\section{Response of the telegraph noise of a spin valve}

\subsection*{Spectrum}
A model Co/Cu/NiFe spin valve has a fixed Co layer and a small, thermally active NiFe free layer. The free layer leaves state 1 at the constant rate $1/t_1$ and state 2 at $1/t_2$; the two resistances differ by $\delta R$. The occupations are $p_1=t_1/(t_1+t_2)$ and $p_2=1-p_1$, and deviations from them decay at the rate $\Gamma=1/t_1+1/t_2$. The resistance therefore has the autocovariance $\delta R^2p_1p_2\,e^{-\Gamma|s|}$ at lag $s$. The one-sided spectrum, whose integral over $f>0$ is the variance, is
\begin{equation}
S(f)=4\int_0^\infty \delta R^2p_1p_2\,e^{-\Gamma s}\cos(\omega s)\,ds
=\frac{4\,\delta R^2}{(t_1+t_2)(\Gamma^2+\omega^2)},\qquad \omega=2\pi f .
\end{equation}
Its limits are
\begin{equation}
S\to\frac{4\,\delta R^2p_1p_2}{\Gamma}\quad(\omega\ll\Gamma),\qquad
S\to\frac{4\,\delta R^2}{(t_1+t_2)\,\omega^2}\quad(\omega\gg\Gamma).
\end{equation}

\subsection*{Question}
At 300 K and zero net field, both dwell times equal $\tau=t_0e^{E/k_BT}$, with assumed $t_0=$ 1 ns and $E=$ 0.4 eV. How does $S$ respond at 1 Hz and 1000 Hz if one condition changes, with $\delta R$, $t_0$ and $E$ fixed?
\begin{itemize}
\item[(a)] The temperature rises to 310 K.
\item[(b)] A net easy-axis field $B=$ 0.5 mT favours state 1. The assumed exit barriers are $E+mB$ for state 1 and $E-mB$ for state 2, with assumed moment $m=$ 8 × 10⁻¹⁸ J/T.
\item[(c)] A higher exit barrier of state 1 alone multiplies $t_1$ by $r=2$, or by $r=6$.
\end{itemize}

\subsection*{Reasoning}
Initially $\Gamma/2\pi=1/(\pi\tau)=$ 60.7 Hz, which lies between the two frequencies.

(a) Both dwell times shorten equally. The variance stays and $\Gamma$ rises, so noise moves from low to high frequency.

(b) With $b=mB/k_BT$, the dwell times become $\tau e^{\pm b}$. Their sum grows, which lowers the high-frequency noise. At low frequency, unequal occupation lowers $p_1p_2$ and the short dwell time raises $\Gamma$; both reduce $S$.

(c) The longer sum again lowers the high-frequency noise. At low frequency two effects compete. Near $r=1$ the product $p_1p_2$ is stationary while $\Gamma$ falls, so $S$ first rises. For large $r$, $p_1p_2$ tends to zero while $\Gamma$ tends to $1/t_2$, so $S$ finally falls.

\subsection*{Calculation}
The limits give these ratios of new to old noise:
\begin{equation}
\begin{array}{lll}
 & \omega\ll\Gamma & \omega\gg\Gamma\\
\text{(a)} & q & 1/q\\
\text{(b)} & 1/\cosh^{3}b & 1/\cosh b\\
\text{(c)} & 8r^2/(1+r)^3 & 2/(1+r)
\end{array}
\qquad q=\exp\!\left[\frac{E}{k_B}\left(\frac1{T'}-\frac1T\right)\right],
\end{equation}
where $T'$ is the raised temperature. Here $q=$ 0.607 and $b=$ 0.966. The low-frequency ratio in (c) peaks at $r=2$. Setting it to 1 gives $(r-1)(r^2-4r-1)=0$, so it returns to 1 at $r=2+\sqrt5$: doubling $t_1$ raises the noise, and a sixfold increase lowers it.

The full spectrum gives the ratios

\begin{center}
\begin{tabular}{lcc}
Change & 1 Hz & 1000 Hz\\ \hline
(a) heating & 0.607 & 1.64\\
(b) field & 0.294 & 0.662\\
(c) $r=2$ & 1.18 & 0.668\\
(c) $r=6$ & 0.839 & 0.286
\end{tabular}
\end{center}

Every sign agrees with the reasoning. The sizes are those of the model with its assumed parameters.

Heating to 310 K, a field of 0.5 mT and the two increases of $t_1$ are compared by their ratios of new to old noise against frequency, each relative to the initial state at 300 K and zero net field, with $\delta R$, $t_0$ and $E$ fixed. Heating and doubling $t_1$ act in opposite directions: the ratio rises through 1 for heating and falls through 1 for $r=2$. The field and the sixfold increase lower the noise at every frequency shown, the field most strongly at low frequency and the sixfold increase most strongly at high frequency.

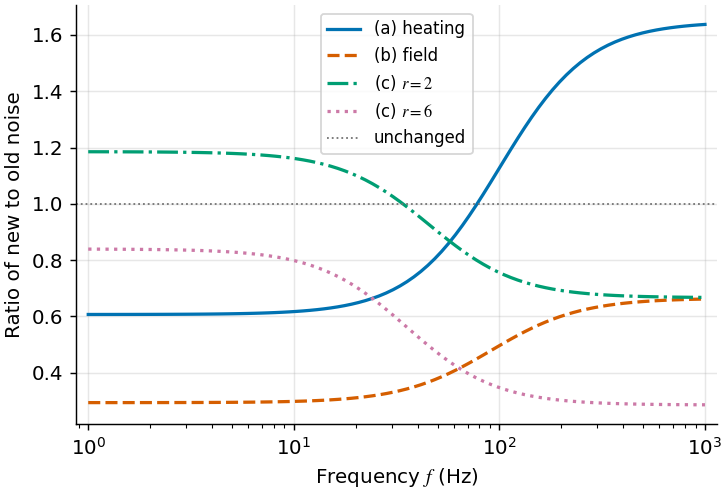

